Noise-induced order in a globally coupled array: Stratonovich and Itô readings

Statement

Take N → ∞ analog electronic cells whose dimensionless voltages obey, in dimensionless time,

dx = [f(x) − K(x − m)] dt + σ g(x) dW.  (1)

Here m = ⟨x⟩ is the array average, K and σ are positive, and each cell has its own Wiener process with ⟨dW²⟩ = dt. The assumed model characteristics are f = −x(1 + x²)² and g = 1 + x². A stationary state with m ≠ 0 is called ordered. Without noise d⟨x²⟩/dt ≤ −2⟨x²⟩, so any order is induced by the noise.

The Stratonovich reading describes smooth noise in the limit of vanishing correlation time (Wong–Zakai theorem). In it, ordered states branch off m = 0 where

Λ = (2/σ²)K⟨x u⟩₀  (2)

crosses 1. The average is taken in the stationary density for m = 0, and

u(x) = ∫₀ˣ dy/g(y)² = ½[arctan x + x/(1 + x²)].

For K → ∞ the threshold is σ² = 1. At any fixed K, Λ < 1 for sufficiently strong noise, so if Λ rises above 1 as σ grows, it falls below 1 again (re-entrance).

The Itô reading describes clocked cells that hold g(x) fixed during each vanishingly short interval while an independent noise increment acts. In it, no ordered stationary state exists at any K or σ.

A wrong attempt

The following argument is wrong. It expects the same mechanism in Itô cells, on the ground that a change of variable makes the noise additive, and for additive noise the readings agree.

Step 1. Put z = arctan x, so that dz = dx/g and

dz = {[f − K(x − m)]/g} dt + σ dW.  (3)

Step 2. The stationary density of z is the exponential of 2/σ² times the integral of this drift over z. Returning to x brings a factor 1/g and gives the case ν = 1 of

Pₘ(x) ∝ w(x) exp(bu),  w = g^(−ν) exp[−(x² + Kx²/g)/σ²],  b = (2/σ²)Km.  (4)

Step 3. Self-consistency requires m = M(m), where M(m) = ⟨x⟩ₘ is the mean in Pₘ. Since w is even and u is odd, M is odd and its slope M′(0) is Λ.

Step 4. For the assumed values K = 20 and σ² = 4, the slope is Λ = 1.15 > 1, and m = M(m) has the solutions m = ±0.814. The wrong answer is that the Itô array orders with this mean voltage.

The symptom

Average (1) directly. The Itô noise term has zero mean, and the coupling averages to zero because ⟨x⟩ = m. Hence dm/dt = ⟨f⟩, and a stationary state needs ⟨f⟩ = 0. The positive solution of Step 4 gives ⟨f⟩ = −8.51. An Itô array prepared in that supposedly stationary density starts to lose its mean voltage at once.

The faulty line

Equation (3) uses the ordinary chain rule. Itô's lemma adds to the drift of z the term

(σ²/2) g² d²z/dx² = −(σ²/2) g′ = −σ²x.

Omitting it amounts to adding (σ²/2)gg′ to the drift of x, which turns the Itô model into the Stratonovich one. Steps 2 to 4 therefore solve the Stratonovich array.

Mended derivation

Write both readings as Itô equations with drift a(x) − K(x − m), where

a = f + (2 − ν)(σ²/2) gg′,

with ν = 1 for Stratonovich and ν = 2 for Itô. The Fokker–Planck current vanishes in a stationary state on the whole line:

[a − K(x − m)] Pₘ = (σ²/2) d(g²Pₘ)/dx.  (5)

Its solution is (4) with the corresponding ν. Integrate (5) over x. The Gaussian tail of w removes the boundary term, and since a is odd,

K[M(m) − m] = ⟨a⟩ₘ = ∫₀^∞ a w sinh(bu) dx / ∫₀^∞ w cosh(bu) dx.  (6)

For Itô cells a = f is negative at all x > 0, while sinh(bu) is positive there for m > 0. Thus M(m) < m for every m > 0. As M is odd, m = 0 is the sole solution, which proves the Itô statement.

For Stratonovich cells

a = x(1 + x²)(σ² − 1 − x²).

The same argument excludes order for σ² ≤ 1, but for σ² > 1 this drift is positive at small positive x. Differentiating (6) at m = 0 gives, in either reading,

Λ − 1 = (2/σ²)⟨a u⟩₀.

For K → ∞ at fixed σ, the density narrows about x = 0, where a u ≈ a′(0)x². Laplace's method gives ⟨x²⟩₀ ≈ ½σ²/K, so

K(Λ − 1) → a′(0).

This limit is σ² − 1 for Stratonovich and −1 for Itô cells. If all cells start at the same small voltage m, then initially dm/dt = a(m) ≈ a′(0)m. The threshold σ² = 1 is thus the short-time instability of f + (σ²/2)gg′.

For re-entrance, note that w is exp(−x²/σ²) times a factor decreasing in |x|. Chebyshev's integral inequality gives ⟨|x|⟩₀ ≤ σ/√π. With |u| < π/4, equation (2) yields Λ < K√π/(2σ), which falls below 1 for large σ at any fixed K.

Size of the error

At K = 20 and σ² = 4, the model Itô array has Λ = 0.891. The attempt's value 1.15 is 29 % too high and lies on the other side of 1. It predicts |m| = 0.814 where the correct value is 0, so the whole order parameter is spurious.

At the same K, the attempt's Λ rises through 1 at σ² = 1.10 and falls through 1 at σ² = 19.9. These are the ordering and re-entrant transitions of the Stratonovich array. The Itô array has neither.

The noise intensity σ² runs along the logarithmic axis of the figure, which shows Λ in both readings at fixed K = 20. The Stratonovich curve, which the attempt mistakes for the Itô result, lies above 1 between σ² = 1.10 and σ² = 19.9. The true Itô curve stays below 1 throughout.

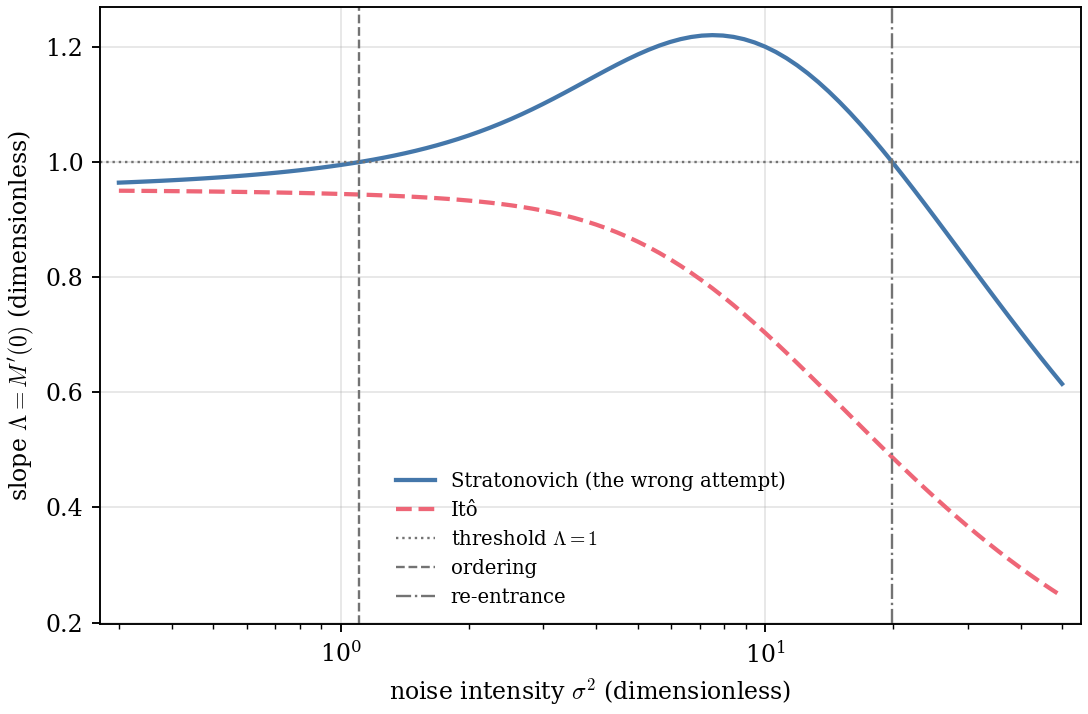

